# Ageing of a repeatedly vented and activated getter coating

## Problem

A planar getter coating of the titanium–zirconium–vanadium kind lines a vacuum chamber. Each venting of the chamber leaves a layer of oxygen on the coating. The activation that follows, a period of heating under vacuum, dissolves this oxygen in the metal. The oxygen stays in the coating, so each activation starts with a larger dissolved load than the one before. Treat the coating as a model system defined by five premises.

1. The coating is homogeneous and free of oxygen before the first venting. It is thick, which means that it is treated as the half-space $x>0$, with $x$ the depth below the surface.
2. During an activation, dissolved oxygen obeys Fick's law with a diffusion coefficient $D$ that is independent of concentration and depth. Between activations it does not move. Heating and cooling take no time.
3. Every venting leaves the same dose of $N$ oxygen atoms per unit area. The whole dose enters the metal at $x=0$ at the start of the next activation.
4. Apart from these doses, no oxygen crosses the surface in either direction.
5. An activation succeeds if the oxygen concentration at the surface at its end does not exceed a threshold $C^*$. Concentrations are numbers of atoms per unit volume.

The values in the table are assumed parameters. All numerical results below are therefore results for this model coating.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Oxygen dose per venting | $N$ | 10¹⁶ cm⁻² |
| Threshold concentration | $C^*$ | 4 × 10²¹ cm⁻³ |
| Diffusion coefficient at $T_0$ | $D$ | 5 × 10⁻¹⁶ cm²/s |
| Activation energy of diffusion | $E$ | 1.5 eV |
| Thickness of the coating | $L$ | 2000 nm |

The standard activation lasts $t_{\mathrm s}$ = 24 h at the temperature $T_0$ = 473 K. The diffusion coefficient follows the Arrhenius law $D\propto\exp(-E/k_{\mathrm B}T)$, where $k_{\mathrm B}$ is the Boltzmann constant. One venting and the activation after it form one cycle.

**(a)** Derive the surface concentration at the end of $m$ cycles whose activations all have the same duration $t$. Find the duration that holds the threshold through all $m$ cycles, and its form for large $m$.

**(b)** How many cycles succeed with the standard activation?

**(c)** The chamber is to go through 20 cycles with equal activations. How long must each last at $T_0$? What temperature is needed if the duration stays at $t_{\mathrm s}$?

**(d)** Relax premise 3: let each dose enter at a constant rate during the first fraction $f$ of its activation. Show that the large-$m$ law is unchanged, and find the duration for 20 cycles with an assumed $f$ = 0.25.

**(e)** Find a schedule of growing durations that holds the threshold without the number of cycles being fixed in advance. Compare its total heating time over 20 cycles with that of part (c).

**(f)** Check the premise of a thick coating, taking the substrate at $x=L$ to be impermeable to oxygen.

## Solution

### (a) The ageing law

**One dose.** Oxygen is immobile between activations, so the clock of the problem is the accumulated heating time $\theta$. On this clock the activations follow one another without gaps. The concentration $C(x,\theta)$ satisfies

$$
\frac{\partial C}{\partial\theta}=D\,\frac{\partial^2C}{\partial x^2},\qquad
\left.\frac{\partial C}{\partial x}\right|_{x=0}=0,\qquad
C\to0\ \text{ as }\ x\to\infty . \tag{1}
$$

The condition at $x=0$ expresses premise 4 and applies between the instants at which doses enter.

Call the heating time that has passed since a dose entered its age $\tau$. The profile of a single dose is

$$
G(x,\tau)=\frac{N}{\sqrt{\pi D\tau}}\exp\!\left(-\frac{x^2}{4D\tau}\right). \tag{2}
$$

To verify this, differentiate: both $\partial G/\partial\tau$ and $D\,\partial^2G/\partial x^2$ equal $G\,[x^2/(4D\tau^2)-1/(2\tau)]$. The slope $\partial G/\partial x=-xG/(2D\tau)$ vanishes at the surface. The content of the profile is

$$
\int_0^\infty G\,dx=\frac{N}{\sqrt{\pi D\tau}}\,\sqrt{\pi D\tau}=N
$$

at every age, and as $\tau\to0$ this content contracts to the plane $x=0$, as premise 3 demands. The amplitude in (2) is twice that of a plane source in an unbounded medium, because the whole dose lies on one side of the plane. A dose of age $\tau$ thus contributes $N/\sqrt{\pi D\tau}$ to the surface concentration.

**Many doses.** Equation (1) is linear, so the profiles of successive doses add. Let $\theta_k$ be the accumulated heating time at the end of activation $k$, with $\theta_0=0$. The dose of cycle $k+1$ enters at $\theta_k$, and at the end of activation $m$ its age is $\theta_m-\theta_k$. For any schedule of durations, the surface concentration at that moment is

$$
C_m=\frac{N}{\sqrt{\pi D}}\sum_{k=0}^{m-1}\frac{1}{\sqrt{\theta_m-\theta_k}} . \tag{3}
$$

For equal durations $\theta_k=kt$. With $j=m-k$ the ages are $jt$, running from $t$ for the newest dose to $mt$ for the oldest. Hence

$$
\boxed{\,C_m=\frac{N}{\sqrt{\pi Dt}}\,S_m,\qquad S_m=\sum_{j=1}^{m}\frac{1}{\sqrt j}\,} \tag{4}
$$

The prefactor is a number per area divided by a length, which is a number per volume, and $S_m$ is a pure number.

**The threshold.** Define a length and a time,

$$
\ell=\frac{N}{C^*},\qquad \tau_0=\frac{\ell^2}{\pi D}=\frac{N^2}{\pi D\,C^{*2}} . \tag{5}
$$

The length $\ell$ is the thickness of a layer that holds one dose at the uniform concentration $C^*$. Equation (4) becomes $C_m/C^*=S_m\sqrt{\tau_0/t}$, so $\tau_0$ is the time needed to activate a fresh coating after its first venting. Since $S_m$ increases with $m$, success of the last activation implies success of all earlier ones. The shortest common duration that holds the threshold through $m$ cycles is therefore

$$
t_m=\tau_0\,S_m^2 . \tag{6}
$$

**Large $m$.** The function $y^{-1/2}$ decreases, so the term $j^{-1/2}$ lies between its integral from $j$ to $j+1$ and its integral from $j-1$ to $j$. Summing these inequalities gives

$$
2\sqrt{m+1}-2<S_m<2\sqrt m . \tag{7}
$$

The lower bound grows without limit. With any fixed duration, the surface concentration therefore exceeds the threshold after a finite number of cycles. The ratio of the two bounds tends to 1, so $S_m/(2\sqrt m)\to1$, and (6) takes the form

$$
\boxed{\,t_m\simeq4m\,\tau_0=\frac{4mN^2}{\pi D\,C^{*2}}\qquad(m\gg1)\,} \tag{8}
$$

This is the duration of each of the $m$ equal activations. The total heating time $mt_m\simeq4m^2\tau_0$ grows as the square of the number of cycles. By the upper bound in (7), $t_m<4m\tau_0$ for every $m$, so the duration (8) is sufficient even when $m$ is small.

The corrections to (8) follow from the Euler–Maclaurin formula in its midpoint form. For $g(y)=y^{-1/2}$ it gives the sum as a constant, plus the antiderivative $2\sqrt y$, minus $g'(y)/24$, and so on, all taken at $y=m+\tfrac12$:

$$
S_m=2\sqrt{m+\tfrac12}+\zeta(\tfrac12)+\frac{1}{48\,(m+\frac12)^{3/2}}+O(m^{-7/2}). \tag{9}
$$

The constant is fixed by the representation $\zeta(s)=\lim_{m\to\infty}\left[\sum_{j=1}^m j^{-s}-m^{1-s}/(1-s)\right]$ of the Riemann zeta function, valid for $0<s<1$. Its value is $\zeta(\tfrac12)=-1.4604$. Expanding (9) in powers of $m^{-1/2}$ and squaring gives

$$
t_m=4m\,\tau_0\left[1+\frac{\zeta(\frac12)}{\sqrt m}+\frac{\zeta(\frac12)^2+2}{4m}+O(m^{-3/2})\right]. \tag{10}
$$

The relative error of (8) thus falls as $m^{-1/2}$. The numerical answers below use the full sum.

### (b) Life with the standard activation

In nanometres and seconds the data are $N$ = 100 nm⁻², $C^*$ = 4 nm⁻³, $D$ = 0.0500 nm²/s and $t_{\mathrm s}$ = 86400 s. The scales (5) are

$$
\ell=\frac{100\ \mathrm{nm^{-2}}}{4\ \mathrm{nm^{-3}}}=25\ \mathrm{nm},
$$

$$
\tau_0=\frac{(25\ \mathrm{nm})^2}{\pi\times0.0500\ \mathrm{nm^2\,s^{-1}}}=3979\ \mathrm s=1.105\ \mathrm h .
$$

One standard activation gives $\sqrt{\pi Dt_{\mathrm s}}$ = 116.5 nm. The first cycle ends with the surface concentration

$$
C_1=\frac{100\ \mathrm{nm^{-2}}}{116.5\ \mathrm{nm}}=0.858\ \mathrm{nm^{-3}},
$$

which is 8.58 × 10²⁰ cm⁻³, or 0.215 of the threshold. Later cycles succeed as long as

$$
S_m\le\sigma,\qquad \sigma=\sqrt{t_{\mathrm s}/\tau_0}=4.660.
$$

Keeping the first two terms of (9) and solving for $m$ locates the crossing at

$$
m\approx\frac{\left[\sigma-\zeta(\frac12)\right]^2}{4}-\frac12=8.86.
$$

The sum itself settles the integer. It gives $C_m/C^*$ = 0.938 for $m$ = 8 and $C_m/C^*$ = 1.010 for $m$ = 9. **The standard activation succeeds for 8 cycles.** The large-$m$ law (8) would give $m=t_{\mathrm s}/(4\tau_0)$ = 5.43, a lower estimate, in agreement with the upper bound in (7).

Compared with the shortest common duration $t_m=\tau_0S_m^2$, the large-$m$ law (8) is too long at every $m$ and closes the relative gap only slowly, whereas the three terms of (10) come close after a few cycles. The figure shows all three on logarithmic axes for $\tau_0$ = 1.105 h at $T_0$, with $S_m$ continued between the integers by (9). The curve of $t_m$ crosses the standard duration of 24 h at $m\approx$ 8.9, while the large-$m$ law reaches it already at $m\approx$ 5.4.

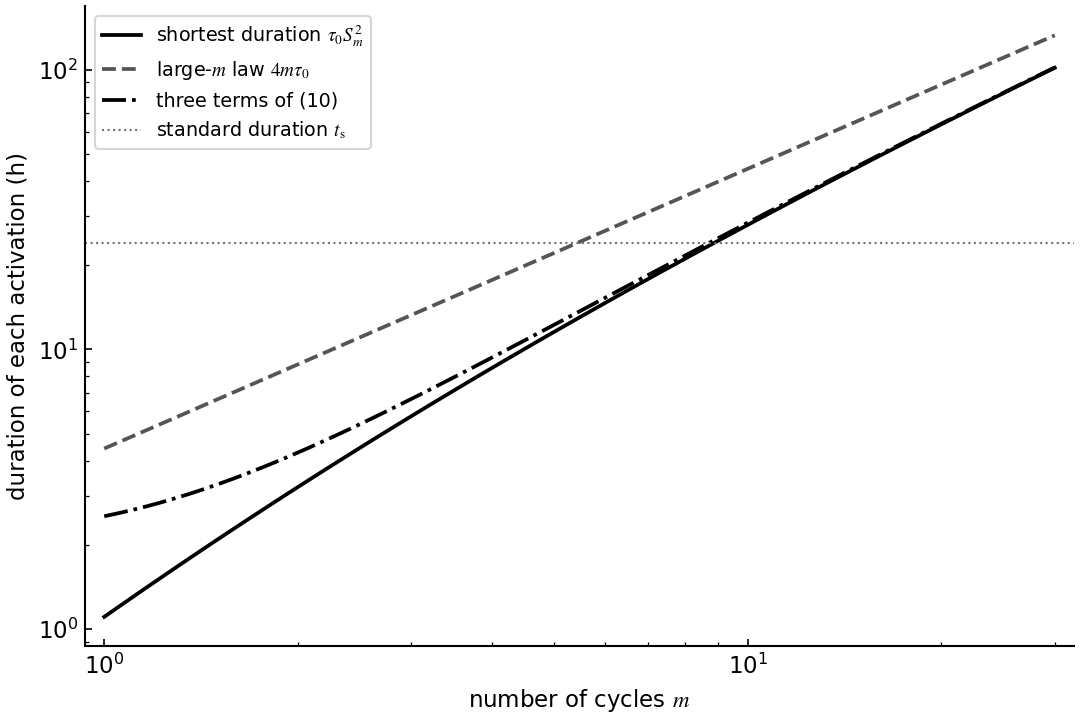

### (c) Equal activations for 20 cycles

**Longer heating.** For $m$ = 20 the sum is $S_m$ = 7.5953, and (6) gives

$$
t_m=1.105\ \mathrm h\times(7.595)^2=63.8\ \mathrm h .
$$

**Each activation must last 63.8 h at $T_0$.** The total heating time is 1275 h. At the end of the last activation the newest dose supplies the fraction $1/S_m$ of the surface concentration, which is 13 %. The rest comes from the earlier ventings.

For the same $m$, the large-$m$ law (8) gives 88.4 h, and the three terms written out in (10) give 64.1 h. The table follows the ageing from the first cycle on. Its third column refers to the standard activation; its last two columns are the shortest common duration (6) and the large-$m$ value (8).

| $m$ | $S_m$ | $C_m/C^*$ for $t=t_{\mathrm s}$ | $t_m$ (h) | $4m\tau_0$ (h) |
|---|---|---|---|---|
| 1 | 1 | 0.215 | 1.11 | 4.42 |
| 2 | 1.707 | 0.366 | 3.22 | 8.84 |
| 5 | 3.232 | 0.694 | 11.5 | 22.1 |
| 10 | 5.021 | 1.08 | 27.9 | 44.2 |
| 20 | 7.595 | 1.63 | 63.8 | 88.4 |

**Hotter heating.** In (4) the diffusion coefficient and the duration appear as the product $Dt$. With $N$ and $C^*$ held at their assumed values, an activation of duration $t_{\mathrm s}$ at a temperature $T_1$ is equivalent to one of duration $t_m$ at $T_0$ if $D(T_1)\,t_{\mathrm s}=D(T_0)\,t_m$. The Arrhenius law turns this condition into

$$
\exp\!\left[\frac{E}{k_{\mathrm B}}\left(\frac1{T_0}-\frac1{T_1}\right)\right]=\frac{t_m}{t_{\mathrm s}},
\qquad\text{so}\qquad
T_1=\frac{T_0}{1-\dfrac{k_{\mathrm B}T_0}{E}\ln\dfrac{t_m}{t_{\mathrm s}}} . \tag{11}
$$

Here $k_{\mathrm B}T_0$ = 0.04076 eV, so that $k_{\mathrm B}T_0/E$ = 0.02717, and $t_m/t_{\mathrm s}$ = 2.657. Then

$$
T_1=\frac{473\ \mathrm K}{1-0.02717\times0.9771}=485.9\ \mathrm K .
$$

**The standard duration suffices if all 20 activations are carried out at 485.9 K**, which is 12.9 K above $T_0$. The product $Dt$ is the same for the longer and for the hotter activations, so by (2) the two leave the same oxygen profile at all depths.

### (d) Doses that enter gradually

Let each dose enter with the constant flux $N/(ft)$ during the first part $ft$ of its activation, where $0<f\le1$. Measure the time from the start of that activation as $ut$. The amount that enters between $u$ and $u+du$ is $N\,du/f$. If it belongs to the $j$-th most recent dose, its age at the end of activation $m$ is $(j-u)t$. Adding the contributions with the help of (2) gives

$$
C_m=\frac{N}{\sqrt{\pi Dt}}\,S_m(f),\qquad
S_m(f)=\sum_{j=1}^m\frac1f\int_0^f\frac{du}{\sqrt{j-u}}
=\frac2f\sum_{j=1}^m\left(\sqrt j-\sqrt{j-f}\right). \tag{12}
$$

Each term is the mean of the increasing function $(j-u)^{-1/2}$ over $0<u<f$, so it increases with $f$. As $f\to0$ it tends to $j^{-1/2}$, and (4) is recovered. For $f=1$ the sum telescopes to $2\sqrt m$. Consequently

$$
S_m<S_m(f)\le2\sqrt m . \tag{13}
$$

Together with (7), this shows that $S_m(f)/(2\sqrt m)\to1$ for every $f$. **The large-$m$ law (8) is independent of $f$.** The case $f=1$ also gives (8) a direct meaning: it is the duration required, at any $m$, when the oxygen enters as the steady flux $N/t$ throughout the heating.

For $f$ = 0.25 and $m$ = 20, equation (12) gives $S_m(f)$ = 7.743. The required duration is

$$
\tau_0\,S_m(f)^2=1.105\ \mathrm h\times(7.743)^2=66.3\ \mathrm h ,
$$

which is 3.9 % longer than in part (c).

### (e) A schedule of growing durations

Return to premise 3 and to the temperature $T_0$. With equal activations of duration $t_m$, cycle $k$ ends at $C_k/C^*=S_k/S_m$, so every cycle before the last ends below the threshold. Since the total time found in part (a) grows as $m^2$, try

$$
\theta_k=a\,k^2\tau_0
$$

with a constant $a$ to be determined. Inserting this in (3) and using (5) gives

$$
\frac{C_m}{C^*}=\frac1{\sqrt a}\sum_{k=0}^{m-1}\frac{1}{\sqrt{m^2-k^2}}
=\frac1{\sqrt a}\cdot\frac1m\sum_{k=0}^{m-1}\frac{1}{\sqrt{1-(k/m)^2}} . \tag{14}
$$

The factor that multiplies $1/\sqrt a$ is the left Riemann sum of an increasing, integrable function. It is therefore smaller than the integral

$$
\int_0^1\frac{du}{\sqrt{1-u^2}}=\frac\pi2
$$

and tends to it as $m\to\infty$. In the half-space, the threshold is thus held for all $m$ if and only if $a\ge\pi^2/4$. With the smallest such $a$, activation $k$ lasts

$$
\Delta\theta_k=\theta_k-\theta_{k-1}=\frac{\pi^2}{4}\,(2k-1)\,\tau_0=\frac{\pi\,(2k-1)\,N^2}{4D\,C^{*2}} . \tag{15}
$$

The first activation takes 2.73 h, and each later one takes 5.45 h more than its predecessor. Activation number 20 takes 106 h and ends, by (14), at $C_m/C^*$ = 0.869. The total heating time is

$$
\theta_m=\frac{\pi^2}{4}\times20^2\times1.105\ \mathrm h=1091\ \mathrm h .
$$

**The growing schedule needs 1091 h, against 1275 h for equal activations**, a saving of 14 %.

For large $m$ the ratio of the two totals tends to $(\pi^2/4)/4=\pi^2/16$ = 0.617. The last activation of the growing schedule, on the other hand, approaches $(\pi^2/2)\,m\tau_0$, which exceeds the duration (8) by the factor $\pi^2/8$ = 1.23. The coefficient 4 in (8) is thus specific to a series of equal activations whose number is chosen beforehand.

### (f) The premise of a thick coating

An impermeable substrate adds the condition $\partial C/\partial x=0$ at $x=L$. Both boundary conditions are met if copies of the Gaussian (2) are centred at $x=2nL$ for all integers $n$, because the sum is then symmetric about $x=0$ and about $x=L$. A dose of age $\tau$ now contributes

$$
G_L(0,\tau)=\frac{N}{\sqrt{\pi D\tau}}\left[1+2\sum_{n=1}^\infty\exp\!\left(-\frac{n^2L^2}{D\tau}\right)\right] \tag{16}
$$

to the surface concentration. The bracket increases with age, and no dose is older than $\theta_m$. Put $q=\exp[-L^2/(D\theta_m)]$. Since $q^{n^2}\le q^n$, a geometric series bounds the relative amount $\delta$ by which the substrate raises $C_m$ above its half-space value:

$$
0<\delta<\frac{2q}{1-q} . \tag{17}
$$

For the equal activations of part (c), at either temperature, the diffusion length is $\sqrt{D\theta_m}$ = 479 nm. Then

$$
\frac{L^2}{D\theta_m}=\left(\frac{2000\ \mathrm{nm}}{479\ \mathrm{nm}}\right)^2=17.4,
$$

and the bound (17) on $\delta$ is 5.4 × 10⁻⁸. The standard activations of part (b) and the growing schedule of part (e) have shorter total times, so the same bound covers them. Integrating (2) from $L$ to infinity shows how much oxygen the half-space solution places beyond the real thickness. For the oldest dose in part (c) this fraction is $\operatorname{erfc}[L/(2\sqrt{D\theta_m})]$ = 0.32 %, and for all younger doses it is smaller.

The bound also gives a range of cycle numbers over which the ageing law can be used. The schedules of parts (c), (d) and (e) all have $\theta_m\le4m^2\tau_0$, that is, $D\theta_m\le4m^2\ell^2/\pi$. To keep $\delta$ below a tolerance $\varepsilon$ it is sufficient, by (17), that $L^2/(D\theta_m)\ge\ln(1+2/\varepsilon)$. This is guaranteed when

$$
m\le\frac{L}{\ell}\sqrt{\frac{\pi}{4\ln(1+2/\varepsilon)}} . \tag{18}
$$

The diffusion coefficient has dropped out: the range is set by $L/\ell=LC^*/N$, the number of doses that the coating would hold at the uniform concentration $C^*$. Here $L/\ell$ = 80, and for $\varepsilon$ = 0.01 the right side of (18) is 30.8. **For schedules of up to 30 cycles with $D\theta_m\le4m^2\ell^2/\pi$, such as the 20-cycle schedules of parts (c), (d) and (e), the substrate raises the surface concentration of the model coating by less than 1 %.**